# Aperture width in absorbance-modulation lithography

An absorbance-modulation layer lies on top of a resist and carries two light patterns at once. Writing light makes the layer transparent, and a standing wave of a second colour makes it opaque again everywhere except near its nodes. Each node thus holds open a narrow aperture for the writing light. The derivation below gives the full width at half maximum (FWHM) of the transmitted writing light, in terms of the node spacing, the ratio of the two conversion rates and the optical depth of the layer.

## 1. Premises and conventions

The coordinate $x$ runs across the apertures and $z$ runs down through the layer, from $z=0$ at the entrance face to $z=d$ at the exit face. The pattern does not vary along the third direction, so each aperture is a slit.

1. **Two states.** Each photochromic molecule is in an opaque state A or a transparent state B. At the writing wavelength $\lambda_1$, A absorbs and B does not. The fraction of molecules in A is $f$, and the fraction in B is $1-f$.
2. **Two conversions.** Writing light drives the forward conversion A → B at the rate $k_f$ per molecule. Light of wavelength $\lambda_2$ drives the back conversion B → A at the rate $k_b$ per molecule. Each rate is proportional to the local intensity of its own light. Thermal conversion, molecular diffusion and bleaching are left out of the model.
3. **Illumination.** The incident writing light is uniform in $x$. The $\lambda_2$ light forms a standing wave with perfectly dark nodes, and its intensity does not depend on $z$.
4. **Optical depth.** A layer with all molecules in A transmits the fraction $e^{-\tau}$ of the writing light. The optical depth $\tau$ is therefore defined with the natural logarithm.
5. **Straight propagation.** Writing light travels along $z$ and obeys the Beer–Lambert law separately at each $x$. Diffraction and reflection of the writing light are left out.
6. **Depth-uniform photostationary state.** The conversions have reached their steady state, and $k_f$ is given its entrance-face value at every depth. Section 6 drops the second half of this premise and derives the width with an attenuated forward rate.

The rate ratio is defined at the intensity maxima of the standing wave:

$$R=\frac{k_{b,\max}}{k_f}.$$

## 2. The standing wave and its nodes

Let two coherent plane waves of equal amplitude arrive from air (refractive index taken as 1) at angles $+\theta$ and $-\theta$ to the layer normal. Their electric fields point along the slits, so they add as scalars. With opposite phases at $x=0$, the lateral part of the total field is proportional to

$$e^{iqx}-e^{-iqx}=2i\sin(qx),\qquad q=\frac{2\pi}{\lambda_2}\sin\theta .$$

The intensity is proportional to the squared magnitude of the field. Divided by its maximum, it is $\sin^2(qx)$. Neighbouring zeros are separated by $\pi/q$, so the node spacing is

$$p=\frac{\pi}{q}=\frac{\lambda_2}{2\sin\theta}.$$

The lateral wave vector $q$ is continuous across a flat interface, so the same $p$ holds inside the layer. Since $k_b$ is proportional to the $\lambda_2$ intensity,

$$k_b(x)=k_{b,\max}\sin^2\!\left(\frac{\pi x}{p}\right).$$

The local ratio of the two rates follows on division by $k_f$:

$$r(x)=\frac{k_b(x)}{k_f}=R\sin^2\!\left(\frac{\pi x}{p}\right).$$

It is zero at a node and reaches $R$ halfway between two nodes.

## 3. The photostationary opaque fraction

Back conversion adds molecules to A in proportion to the fraction in B. Forward conversion removes them in proportion to the fraction in A. Hence

$$\frac{df}{dt}=k_b(1-f)-k_f f=k_b-(k_f+k_b)f .$$

For constant rates and an initial fraction $f_0$, the solution is

$$f(t)=f_s+(f_0-f_s)\,e^{-(k_f+k_b)t},\qquad f_s=\frac{k_b}{k_f+k_b}.$$

Because $k_f>0$, the exponential decays at every $x$, including the nodes. The steady state does not depend on the initial fraction. Dividing the numerator and denominator of $f_s$ by $k_f$ gives

$$f_s(x)=\frac{r(x)}{1+r(x)} .$$

At a node $r=0$, so all molecules end in the transparent state. Away from the node, $f_s$ rises with $r$, because

$$\frac{df_s}{dr}=\frac{1}{(1+r)^2}>0 .$$

## 4. Transmission and the half-maximum condition

The absorption coefficient of the layer at $\lambda_1$ is proportional to the density of A molecules. With $f_s$ uniform in depth, the optical depth at position $x$ is $\tau f_s(x)$. The Beer–Lambert law gives the transmitted fraction

$$T(x)=\exp\!\left[-\tau\,\frac{r(x)}{1+r(x)}\right].$$

At a node $T=1$, which is the maximum. Between $x=0$ and $x=p/2$, $r$ rises steadily, $f_s$ rises with it, and $T$ falls. There is thus at most one half-maximum point on each side of a node before the midpoint to the next node.

The half-maximum level is $T=1/2$, measured from zero intensity. Taking the logarithm of $T=1/2$ gives

$$\tau\,\frac{r}{1+r}=\ln 2 .$$

Multiply by $1+r$ and collect the terms in $r$:

$$r\,(\tau-\ln 2)=\ln 2 .$$

For $\tau>\ln 2$ this has the positive solution

$$r_{1/2}=\frac{\ln 2}{\tau-\ln 2}.$$

The solution must also be reached somewhere in the standing wave, whose largest local ratio is $R$. Half-maximum points that lie strictly before the midpoint between nodes require $r_{1/2}<R$, or

$$\tau>\ln 2\left(1+\frac1R\right).$$

This condition is stricter than $\tau>\ln 2$, because even at the brightest part of the standing wave a fraction $1/(1+R)$ of the molecules remains transparent. It is equivalent to requiring that the transmission at the midpoint, $\exp[-\tau R/(1+R)]$, lie below one half.

## 5. The aperture width

Insert $r=R\sin^2(\pi x/p)$ at the half-maximum point $x_{1/2}$:

$$\sin^2\!\left(\frac{\pi x_{1/2}}{p}\right)=\frac{\ln 2}{R(\tau-\ln 2)} .$$

For $0<x_{1/2}<p/2$ the sine is positive and its argument lies below $\pi/2$, so the principal value of the arcsine applies. The profile is symmetric about the node, and the full width is $w=2x_{1/2}$:

$$\boxed{\,w=\frac{2p}{\pi}\arcsin\sqrt{\frac{\ln 2}{R(\tau-\ln 2)}}\,,\qquad \tau>\ln 2\left(1+\frac1R\right)\,}$$

### How the width scales with the rate ratio

Write $s$ for the square root in the result and $\varphi=\arcsin s$. At fixed $\tau$, $s$ is proportional to $R^{-1/2}$. Since $\arcsin s/s\to1$ as $s\to0$,

$$w\to\frac{2p}{\pi}\sqrt{\frac{\ln 2}{R(\tau-\ln 2)}}\qquad (R\to\infty).$$

The inverse-square-root law is therefore the limit of large $R$. At finite $R$, the local exponent follows from $ds/d\ln R=-s/2$ and $d\varphi/ds=1/\sqrt{1-s^2}$:

$$\frac{d\ln w}{d\ln R}=-\frac{1}{2\varphi}\,\frac{s}{\sqrt{1-s^2}}=-\frac{\tan\varphi}{2\varphi}.$$

Since $\tan\varphi>\varphi$ for $0<\varphi<\pi/2$, the width falls more steeply than $R^{-1/2}$ at finite $R$. The exponent approaches $-1/2$ as the aperture narrows.

### The rate ratio needed for a chosen width

Solving the half-maximum condition for $R$ turns the result into a design equation:

$$R=\frac{\ln 2}{(\tau-\ln 2)\,\sin^2\!\left(\dfrac{\pi w}{2p}\right)},\qquad 0<w<p .$$

A narrower aperture at fixed $p$ and $\tau$ calls for a larger $R$. At a fixed writing intensity, this means a proportionally stronger standing wave.

## 6. What attenuation of the writing light changes

The writing light that drives the forward conversion is itself absorbed on its way down. To include this, let $u(z)$ be the local writing intensity divided by its incident value. The forward rate becomes $k_f u$, where $k_f$ now denotes the entrance-face rate. The definitions of $R$ and $r(x)$ keep their form with this $k_f$.

Setting gain and loss of A equal at each depth gives

$$k_b(1-f)=k_f u f\quad\Longrightarrow\quad f=\frac{r}{u+r}.$$

With the scaled depth $\zeta=z/d$, the Beer–Lambert law reads

$$\frac{du}{d\zeta}=-\tau f u=-\tau\,\frac{r\,u}{u+r}.$$

For $r>0$, separate the variables:

$$\left(\frac1u+\frac1r\right)du=-\tau\,d\zeta .$$

Integrate from the entrance face, where $u=1$, to the exit face, where $u=T$:

$$-\ln T+\frac{1-T}{r}=\tau .$$

For fixed $r$, the left side falls as $T$ rises. For fixed $T<1$, it falls as $r$ rises. At fixed $\tau$, a larger $r$ must therefore be balanced by a smaller $T$, and the profile again falls steadily away from the node. At the node itself $r=0$, so $f=0$ and $T=1$.

Setting $T=1/2$ gives

$$\ln 2+\frac{1}{2r}=\tau\quad\Longrightarrow\quad r_{1/2}=\frac{1}{2(\tau-\ln 2)} .$$

The width with attenuation included is then

$$w_{\rm att}=\frac{2p}{\pi}\arcsin\sqrt{\frac{1}{2R(\tau-\ln 2)}},\qquad \tau>\ln 2+\frac{1}{2R}.$$

The two results differ by the replacement of $\ln 2$ with $1/2$ in the numerator. Since $1/2<\ln 2$, attenuation makes the aperture narrower: the weakened writing light leaves more molecules opaque at depth. For large $R$ the ratio $w_{\rm att}/w$ tends to $1/\sqrt{2\ln 2}$, or 0.849. The scaling with $R^{-1/2}$ in that limit is the same in both models.

## 7. Numerical illustration

Consider a model azobenzene layer whose two isomers play the roles of A and B. It is written at $\lambda_1=$ 400 nm under a standing wave of $\lambda_2=$ 532 nm. The node spacing is $p=$ 350 nm and the rate ratio is $R=$ 10. The opaque optical depth is assumed to be $\tau=$ 3, so the widths below belong to this model layer.

**Beam angle.** The node spacing requires

$$\theta=\arcsin\frac{\lambda_2}{2p},$$

which is 49.5 degrees from the normal in air.

**Existence of the half-maximum points.** The smallest admissible optical depth is $\ln 2\,(1+1/R)=$ 0.762. The assumed value lies above it. Midway between nodes the layer transmits the fraction 0.0654, which is below one half.

**Width.** The square root in the boxed result is

$$s=\sqrt{\frac{\ln 2}{R(\tau-\ln 2)}},$$

with the value 0.173. Multiplying its arcsine by $2p/\pi$ gives

**$w=$ 38.8 nm.**

This is 0.111 of the node spacing and 0.0970 of the writing wavelength.

**Scaling.** The large-$R$ formula gives 38.6 nm, and the local exponent $d\ln w/d\ln R$ is −0.5051. A fourfold increase of $R$ at the same $\tau$ reduces the width to 19.3 nm, slightly less than half of $w$.

**Attenuation.** With the forward rate following the attenuated writing light, the same inputs give $w_{\rm att}=$ 32.9 nm. The depth-uniform premise thus overstates the width of this model layer by 5.90 nm.

The plot below shows the aperture width against the rate ratio $R$ in both models, together with the large-$R$ formula of the depth-uniform model, for $p=$ 350 nm and $\tau=$ 3. At small $R$ the depth-uniform width lies clearly above its large-$R$ formula and falls more steeply, and the two merge as $R$ grows. The width with attenuation stays below the depth-uniform width throughout and runs parallel to it at large $R$.

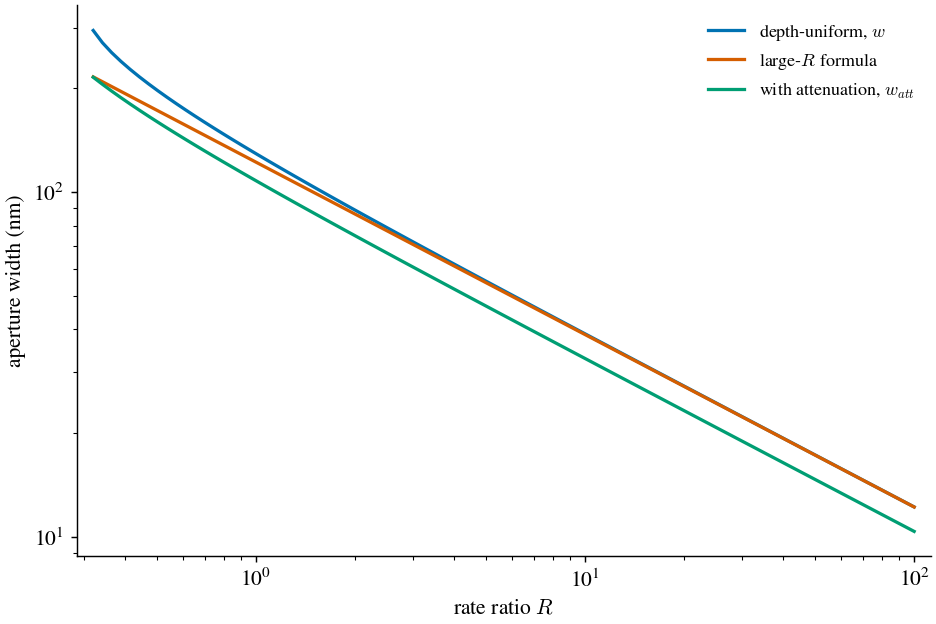

